# Cooling of a gas throttled through the bond gap

## Premises

**Student:** Gas that escapes between two wafers moves from high pressure to low, so it expands and does work. In a reversible adiabatic expansion the temperature of an ideal gas falls as a power of its pressure. Why should the gas in the bond gap not cool by that amount?

**Lecturer:** Because the pressure drop that expands the gas also drives it against viscous friction, which heats it. We shall show that the two effects cancel on average across the gap, and then find the temperature profile left by their local imbalance. We need five premises.

1. The wafers are rigid, parallel and at rest, with surfaces at $y=\pm h/2$. The flow is steady, laminar, directed toward increasing $x$ and independent of the third coordinate. Its velocity is $\mathbf u=(u,v)$.
2. The gas is a continuum and is ideal: $p=\rho R_sT$, with pressure $p$, density $\rho$, temperature $T$ and $R_s=k_B/m$ for molecules of mass $m$. Its specific heat at constant pressure, $c_p$, is constant.
3. The gas is Newtonian, with constant shear viscosity $\mu$ and no bulk viscosity. It obeys Fourier's law with constant conductivity $k$. There are no body forces and no radiation.
4. At both walls the gas is at rest and has the wall temperature $T_w$, which is the same for every $x$.
5. The flow is slow, slender and fully developed, in a sense that we shall define by scaling the equations.

## The energy equation

**Lecturer:** Under premises 1 to 3 the balances of mass, momentum and internal energy $e$ per unit mass are

$$\nabla\cdot(\rho\mathbf u)=0, \tag{1}$$

$$\rho\,\mathbf u\cdot\nabla\mathbf u=-\nabla p+\mu\nabla^2\mathbf u+\frac{\mu}{3}\nabla(\nabla\cdot\mathbf u), \tag{2}$$

$$\rho\,\mathbf u\cdot\nabla e=-p\,\nabla\cdot\mathbf u+k\nabla^2T+\Phi. \tag{3}$$

The viscous heating per unit volume is

$$\Phi=\mu\left[(\partial_yu+\partial_xv)^2+2(\partial_xu)^2+2(\partial_yv)^2-\tfrac23(\nabla\cdot\mathbf u)^2\right]. \tag{4}$$

A positive term on the right of (3) adds energy to the gas.

**Student:** The expansion work in (3) is $-p\,\nabla\cdot\mathbf u$. To evaluate it I need the density, and the density depends on the temperature we are looking for.

**Lecturer:** Then we change to the enthalpy per unit mass, $e+p/\rho$, which for our gas is $c_pT$. Equation (1) gives $\mathbf u\cdot\nabla\rho=-\rho\,\nabla\cdot\mathbf u$, and therefore

$$\rho\,\mathbf u\cdot\nabla\frac p\rho=\mathbf u\cdot\nabla p-\frac p\rho\,\mathbf u\cdot\nabla\rho=\mathbf u\cdot\nabla p+p\,\nabla\cdot\mathbf u .$$

Add this to (3). The terms in $\nabla\cdot\mathbf u$ cancel, leaving

$$\rho c_p\,\mathbf u\cdot\nabla T=\mathbf u\cdot\nabla p+k\nabla^2T+\Phi. \tag{5}$$

The left side is the convection of heat. The term $\mathbf u\cdot\nabla p$ is negative where gas moves toward lower pressure, and I shall call it the expansion term.

**Student:** But it is not the same quantity as the expansion work.

**Lecturer:** Put $p/\rho=R_sT$ into the identity above. It becomes $-p\,\nabla\cdot\mathbf u=\mathbf u\cdot\nabla p-\rho R_s\,\mathbf u\cdot\nabla T$. The two quantities differ by $R_s/c_p$ times the convection term, so they agree at any order at which convection drops out.

## What "fully developed" means

**Student:** If "fully developed" means that the velocity does not change along $x$, premise 5 is inconsistent. The density falls downstream, so the gas has to speed up to carry the same mass.

**Lecturer:** It does speed up, so the definition must allow a slow change along $x$. Choose a station $x_0$ where the mid-plane pressure is $p_0$ and its gradient is $-G$, with $G>0$. Define a length, a speed and a density,

$$L=\frac{p_0}{G},\qquad U=\frac{Gh^2}{8\mu},\qquad \rho_0=\frac{p_0}{R_sT_w},$$

and three pure numbers, the last being the Prandtl number:

$$\varepsilon=\frac{U^2}{R_sT_w}=\frac{\rho_0U^2}{p_0},\qquad \delta=\frac{h}{2L},\qquad \mathrm{Pr}=\frac{\mu c_p}{k}. \tag{6}$$

The scaled coordinates are $X=(x-x_0)/L$ and $\eta=2y/h$, and the scaled fields are

$$\hat u=\frac uU,\quad \hat v=\frac{v}{\delta U},\quad P=\frac p{p_0},\quad r=\frac\rho{\rho_0},\quad \theta=\frac{k(T-T_w)}{\mu U^2}.$$

The scale of $v$ gives the two terms of (1) the same size. The scale of $T-T_w$ gives conduction across the gap the same size as viscous heating.

In premise 5, "slow" means $\varepsilon\ll1$ with $\mathrm{Pr}$ of order one, and "slender" means $\delta\ll1$. "Fully developed" means that the scaled fields and their derivatives with respect to $X$ and $\eta$ are at most of order one. Our results will be the leading terms as $\varepsilon$ and $\delta$ tend to zero.

**Student:** By taking $\theta$ to be of order one you have assumed the size of the answer.

**Lecturer:** That premise excludes any stretch in which the gas still carries a larger temperature difference from its inlet. It leaves the sign, the shape and the coefficient of the profile open. We must still show that the equations have a solution of this size, and we shall put that solution back into the convection and inertia terms to check them.

Take the $x$ component of (2) and divide it by $4\mu U/h^2=G/2$. Inertia has the scale $\rho_0U^2/L=\varepsilon G$, so its coefficient becomes $2\varepsilon$. The viscous terms other than $\mu\,\partial_y^2u$ have the scale $\mu U/L^2$ and acquire the factor $\delta^2$. With $D=\hat u\,\partial_X+\hat v\,\partial_\eta$,

$$2\varepsilon\,r\,D\hat u=-2\,\partial_XP+\partial_\eta^2\hat u+O(\delta^2). \tag{7}$$

Divide the $y$ component by $2p_0/h$. The largest viscous terms have the scale $4\mu\delta U/h^2$ and get the coefficient $\delta^2/2$, while inertia gets $\varepsilon\delta^2$. Hence

$$\partial_\eta P=O(\delta^2). \tag{8}$$

Divide (5) by $4\mu U^2/h^2=UG/2$. Convection has the scale $\rho_0c_p\mu U^3/(kL)=\mathrm{Pr}\,\varepsilon\,UG$. Conduction along $x$ and the parts of (4) other than $\mu(\partial_yu)^2$ acquire at least a factor $\delta^2$, and by (8) so does $v\,\partial_yp$. This gives

$$2\,\mathrm{Pr}\,\varepsilon\,r\,D\theta=2\hat u\,\partial_XP+\partial_\eta^2\theta+(\partial_\eta\hat u)^2+O(\delta^2). \tag{9}$$

Finally, the gas law becomes

$$P=r\left(1+\mathrm{Pr}\,\varepsilon\,\frac{R_s}{c_p}\,\theta\right). \tag{10}$$

**Student:** If the flow is slow enough to drop inertia, I would drop the expansion term too and treat the gas as incompressible.

**Lecturer:** Equation (9) forbids that. The expansion term $2\hat u\,\partial_XP$ carries no factor $\varepsilon$, so it stays comparable with the viscous heating however slow the flow is. Let $\varepsilon$ and $\delta$ tend to zero in (7) to (10) and restore the units. Writing $p'=dp/dx$, we obtain

$$p=p(x),\qquad \rho=\frac{p}{R_sT_w},\qquad \mu\,\partial_y^2u=p', \tag{11}$$

$$k\,\partial_y^2T=-u\,p'-\mu(\partial_yu)^2. \tag{12}$$

The unknown temperature does not appear in (11), so we can find the flow first and the temperature afterward.

## The flow

**Lecturer:** Since $p'$ does not depend on $y$, two integrations of the momentum balance in (11) give $u=p'y^2/(2\mu)$ plus a linear function of $y$. The conditions $u=0$ at $y=\pm h/2$ fix that function:

$$u=u_{\max}(1-\eta^2),\qquad u_{\max}=-\frac{h^2p'}{8\mu}. \tag{13}$$

The mid-plane speed $u_{\max}$ equals $U$ at $x_0$. A bar will denote the gap average, $\bar f=\frac12\int_{-1}^{1}f\,d\eta$. The average of $\eta^2$ is $1/3$, so $\bar u=\frac23u_{\max}$.

Integrate (1) across the gap. Because $v$ vanishes at both walls, the mass flow per unit width,

$$\dot m=\rho\,\bar u\,h=-\frac{h^3\,p\,p'}{12\mu R_sT_w}, \tag{14}$$

is the same at every $x$. Thus $pp'$ keeps its value $-p_0G$. One more integration, followed by substitution in (13), gives

$$p^2=p_0^2-2p_0G\,(x-x_0),\qquad u_{\max}=U\,\frac{p_0}{p}. \tag{15}$$

**Student:** An expanding gas should also move sideways, and you have not solved for $v$.

**Lecturer:** By (13) and (14), $\rho u=(3\dot m/2h)(1-\eta^2)$, which does not depend on $x$. Equation (1) then reduces to $\partial_y(\rho v)=0$, and the wall condition makes $v=0$ throughout the gap at this order. The gas expands by stretching along the flow, at the rate $\partial_xu=-u\,p'/p$ that follows from (15).

## The cancellation

**Lecturer:** Now evaluate the two sources in (12). Define $S=-u_{\max}p'=8\mu u_{\max}^2/h^2$, a positive power per unit volume. From (13), $\partial_yu=-4u_{\max}\eta/h$, so

$$u\,p'=-S\,(1-\eta^2),\qquad \Phi=\mu(\partial_yu)^2=2S\eta^2. \tag{16}$$

Their gap averages are

$$\overline{u\,p'}=-\tfrac23S,\qquad \overline{\Phi}=+\tfrac23S=-\bar u\,p'. \tag{17}$$

Expansion work and viscous heating therefore cancel on gap average at every station.

**Student:** That could be an accident of the parabola.

**Lecturer:** We can obtain it without the profile. Replace $p'$ by $\mu\,\partial_y^2u$ and use the product rule:

$$u\,p'+\mu(\partial_yu)^2=\mu u\,\partial_y^2u+\mu(\partial_yu)^2=\partial_y\!\left(\mu u\,\partial_yu\right). \tag{18}$$

The integral across the gap is the difference of $\mu u\,\partial_yu$ between the two walls, and it vanishes because $u=0$ there. The cancellation thus follows from the momentum balance and the absence of slip. The ideal-gas law entered earlier: it made the enthalpy independent of pressure, so that $\mathbf u\cdot\nabla p$ stands in (5) with coefficient one.

## The temperature profile

**Student:** If the sources cancel, the gas should stay at $T_w$.

**Lecturer:** Their averages cancel, but they act in different places. Expansion cools most on the mid-plane, where the gas is fastest and the shear is zero. Friction heats most at the walls, where the shear is greatest and the gas is at rest. By (16) their sum is $S(3\eta^2-1)$, a sink for $|\eta|<1/\sqrt3$ and a source outside that core. Carrying heat from the source to the sink requires a temperature difference.

To find it, write the right side of (18) as $\partial_y^2(\mu u^2/2)$ and insert it in (12):

$$\partial_y^2\left(kT+\tfrac12\mu u^2\right)=0 .$$

The bracket is therefore linear in $y$. By premise 4 it equals $kT_w$ at both walls, and a linear function with equal end values is constant. Hence

$$T=T_w-\frac{\mu u^2}{2k}=T_w-\frac{\mu u_{\max}^2}{2k}\,(1-\eta^2)^2. \tag{19}$$

The gas is cooler than the walls at every interior point, and it is coolest on the mid-plane. Set $\eta=0$ and use $u_{\max}^2=h^4p'^2/(64\mu^2)$ from (13):

$$\boxed{\;\Delta T\equiv T_w-T(x,0)=\frac{\mu u_{\max}^2}{2k}=\frac{h^4}{128\,\mu k}\left(\frac{dp}{dx}\right)^2\;} \tag{20}$$

This holds under premises 1 to 4 for fully developed flow, at leading order in $\varepsilon$ and $\delta$. At $x_0$ the scaled solution is $\theta=-\frac12(1-\eta^2)^2$, which is of order one, as premise 5 requires.

**Student:** One form of (20) contains $h^4$ and the other contains no $h$ at all. How can both be right?

**Lecturer:** They hold different things fixed. At a given mid-plane speed the sources scale as $\mu u_{\max}^2/h^2$, while the temperature difference needed to conduct a given source across the gap scales as $h^2/k$. The gap width cancels in the product. At a given pressure gradient the speed itself grows as $h^2$, and its square supplies $h^4$. In either form $\Delta T$ is set by the local flow, and the pressure lost upstream does not accumulate in it.

**Student:** Then the walls must be feeding in the heat that keeps the gas so near their temperature.

**Lecturer:** Differentiate (19) to get the heat flux in the direction of increasing $y$:

$$q_y=-k\,\partial_yT=\mu u\,\partial_yu=-\frac{4\mu u_{\max}^2}{h}\,\eta\,(1-\eta^2). \tag{21}$$

It points toward the mid-plane in both halves of the gap. Its magnitude peaks at $|\eta|=1/\sqrt3$, with the value $8\mu u_{\max}^2/(3\sqrt3\,h)$, and it vanishes at the walls. The shear stress carries energy across the same planes with the flux $-\mu u\,\partial_yu$, which is equal and opposite to $q_y$. The core thus exports energy as work on the slower layers and receives it back as heat.

The walls limit the cooling in two ways. They hold the gas at rest, which creates the shear and the heating, and they fix the constant in (19). At this order they supply no heat.

## Checks on the solution

**Student:** You dropped convection, yet $u_{\max}$ grows downstream, so by (19) the temperature does change along $x$. You also dropped inertia from an accelerating flow.

**Lecturer:** Evaluate both terms with the solution. We have $v=0$ and $\partial_xu=-u\,p'/p$, so (19) gives $\partial_xT=\mu u^2p'/(kp)$. With $\rho/p=1/(R_sT_w)$,

$$\rho u\,\partial_xu=-\frac{u^2}{R_sT_w}\,p',\qquad \rho c_pu\,\partial_xT=\mathrm{Pr}\,\frac{u^2}{R_sT_w}\,u\,p'. \tag{22}$$

At $x_0$ the inertia is at most $\varepsilon$ times the pressure gradient in magnitude. Convection is at most $\mathrm{Pr}\,\varepsilon$ times the expansion term. By (15) the local values of $\varepsilon$ and $\delta$ both vary as $1/p^2$, so if they are small at one station they are smaller everywhere upstream of it.

**Student:** The gas still gains kinetic energy. With no heat from the walls, that looks like a violation of energy conservation.

**Lecturer:** Compute the flow of enthalpy and kinetic energy per unit width. By (19), $c_pT+u^2/2=c_pT_w+(1-\mathrm{Pr})\,u^2/2$. The mean of $u^2$, weighted by the mass flux, is

$$u_{\max}^2\,\frac{\int_{-1}^1(1-\eta^2)^3\,d\eta}{\int_{-1}^1(1-\eta^2)\,d\eta}=\frac{24}{35}\,u_{\max}^2 ,$$

so the energy flow is

$$E=\int_{-h/2}^{h/2}\rho u\left(c_pT+\tfrac12u^2\right)dy=\dot m\left[c_pT_w+\frac{12}{35}(1-\mathrm{Pr})\,u_{\max}^2\right].$$

Differentiate it using $d(u_{\max}^2)/dx=-2u_{\max}^2p'/p$. Equations (14) and (17) give $-\dot m\,p'/p=h\overline\Phi/(R_sT_w)$, and therefore

$$\frac{dE}{dx}=\frac{24}{35}\,(1-\mathrm{Pr})\,\frac{u_{\max}^2}{R_sT_w}\;h\overline\Phi. \tag{23}$$

This is of order $\varepsilon$ times either of the two terms that cancel in (17), integrated across the gap. It belongs to the order that we removed from (9), so it does not conflict with a wall flux that vanishes at leading order.

**Student:** That brings back my first objection. At leading order no heat crosses the walls, so the expansion is adiabatic, and the adiabatic law should apply.

**Lecturer:** That law requires constant entropy. The entropy per unit mass of our gas is $s=c_p\ln T-R_s\ln p$ plus a constant. By (22), the temperature term contributes to $\partial_xs$ at most a fraction of order $\varepsilon$ of what the pressure term does. At leading order, then, $ds/dx=-R_sp'/p$, and

$$\dot m\,\frac{ds}{dx}=-\frac{\dot mR_s\,p'}{p}=\frac{h\overline\Phi}{T_w}. \tag{24}$$

The gas gains entropy at the rate at which friction produces it, so the process is a throttling and is irreversible. If instead $s$ were constant, gas starting at $T_w$ and a pressure $p_1$ would keep $T^{c_p}/p^{R_s}$ fixed, and on reaching $p_0$ it would have cooled by

$$\Delta T_s=T_w\left[1-\left(\frac{p_0}{p_1}\right)^{R_s/c_p}\right]. \tag{25}$$

## Numerical illustration

**Student:** How far apart are (20) and (25) for helium process gas leaving a bond gap?

**Lecturer:** Take a gap of 20 µm between wafers at 300 K. Put $x_0$ at the outlet, where the pressure is 10⁵ Pa and the mid-plane speed is 20 m/s. Let the five premises hold over the last 10 mm of the gap, a length we call $\ell$.

We represent the process gas by a model monatomic ideal gas with atomic mass 4.003 amu and $c_p=\frac52R_s$. Its viscosity is assumed to be 2 × 10⁻⁵ Pa s and its conductivity is assumed to be 0.15 W/(m K), so the results below are those of this model. At the outlet they are:

| Quantity | Formula | Value |
|---|---|---|
| Specific gas constant | $k_B/m$ | 2080 J/(kg K) |
| Prandtl number | $\mu c_p/k$ | 0.692 |
| Magnitude of the pressure gradient | $G=8\mu U/h^2$ | 8.00 × 10⁶ Pa/m |
| Pressure length | $L=p_0/G$ | 12.5 mm |
| Speed parameter | $\varepsilon=U^2/(R_sT_w)$ | 6.42 × 10⁻⁴ |
| Slenderness | $\delta=h/(2L)$ | 8.00 × 10⁻⁴ |
| Mean viscous heating, equal to mean expansion cooling | $2S/3$ | 1.07 × 10⁸ W/m³ |
| Peak heat flux toward the mid-plane | $8\mu U^2/(3\sqrt3\,h)$ | 616 W/m² |

Both $\varepsilon$ and $\delta$ are below one thousandth, in keeping with premise 5. By (15), the pressure a distance $\ell$ upstream is $p_1=p_0\sqrt{1+2\ell/L}$, or 1.61 × 10⁵ Pa. The mid-plane speed there is 12.4 m/s, and (20) puts the mid-plane 0.0103 K below the walls.

An isentropic expansion from $p_1$ to $p_0$ would cool the gas by 52.2 K according to (25). For the throttled gas at the outlet, either form of (20) gives a mid-plane cooler than the wafers by **0.0267 K**, less than a thousandth of the isentropic drop.

The temperature profiles meet both walls with zero slope, so at this order the wafers supply no heat, although the gas between them is cooler. The curves show $T-T_w$ from (19) at the outlet and at distances $\ell/2$ and $\ell$ upstream, with $h=20$ µm, $\ell=10$ mm and the same mass flow at each station. The dip keeps its shape and deepens as $1/p^2$, from 0.0103 K to 0.0267 K, as the gas speeds up toward the outlet.

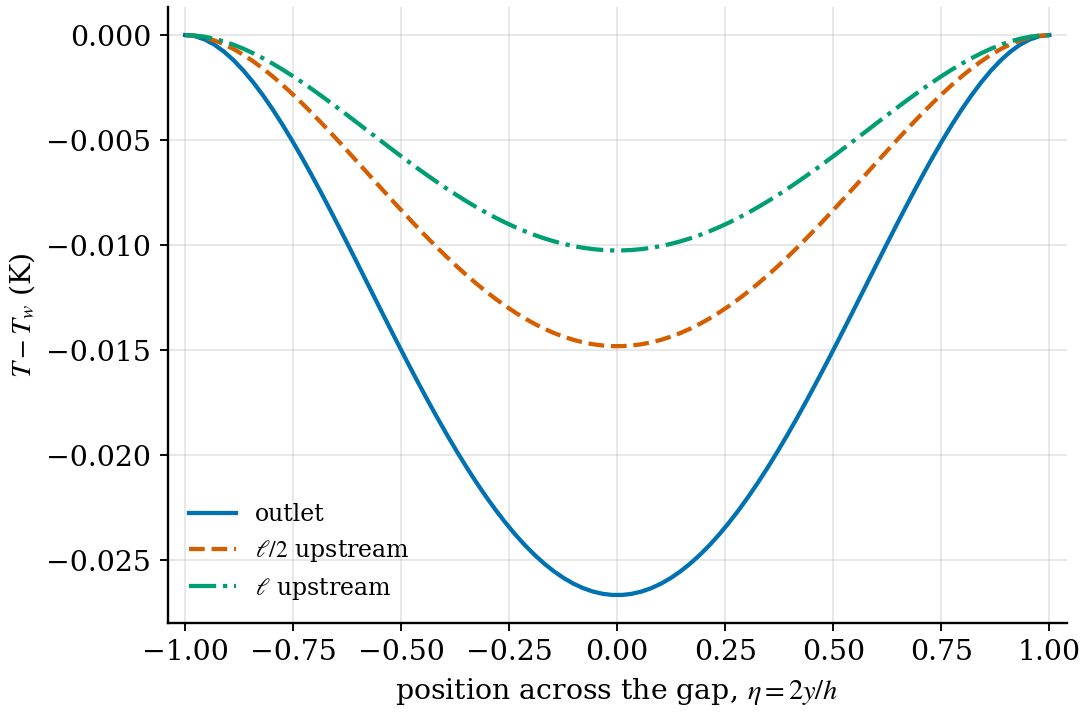

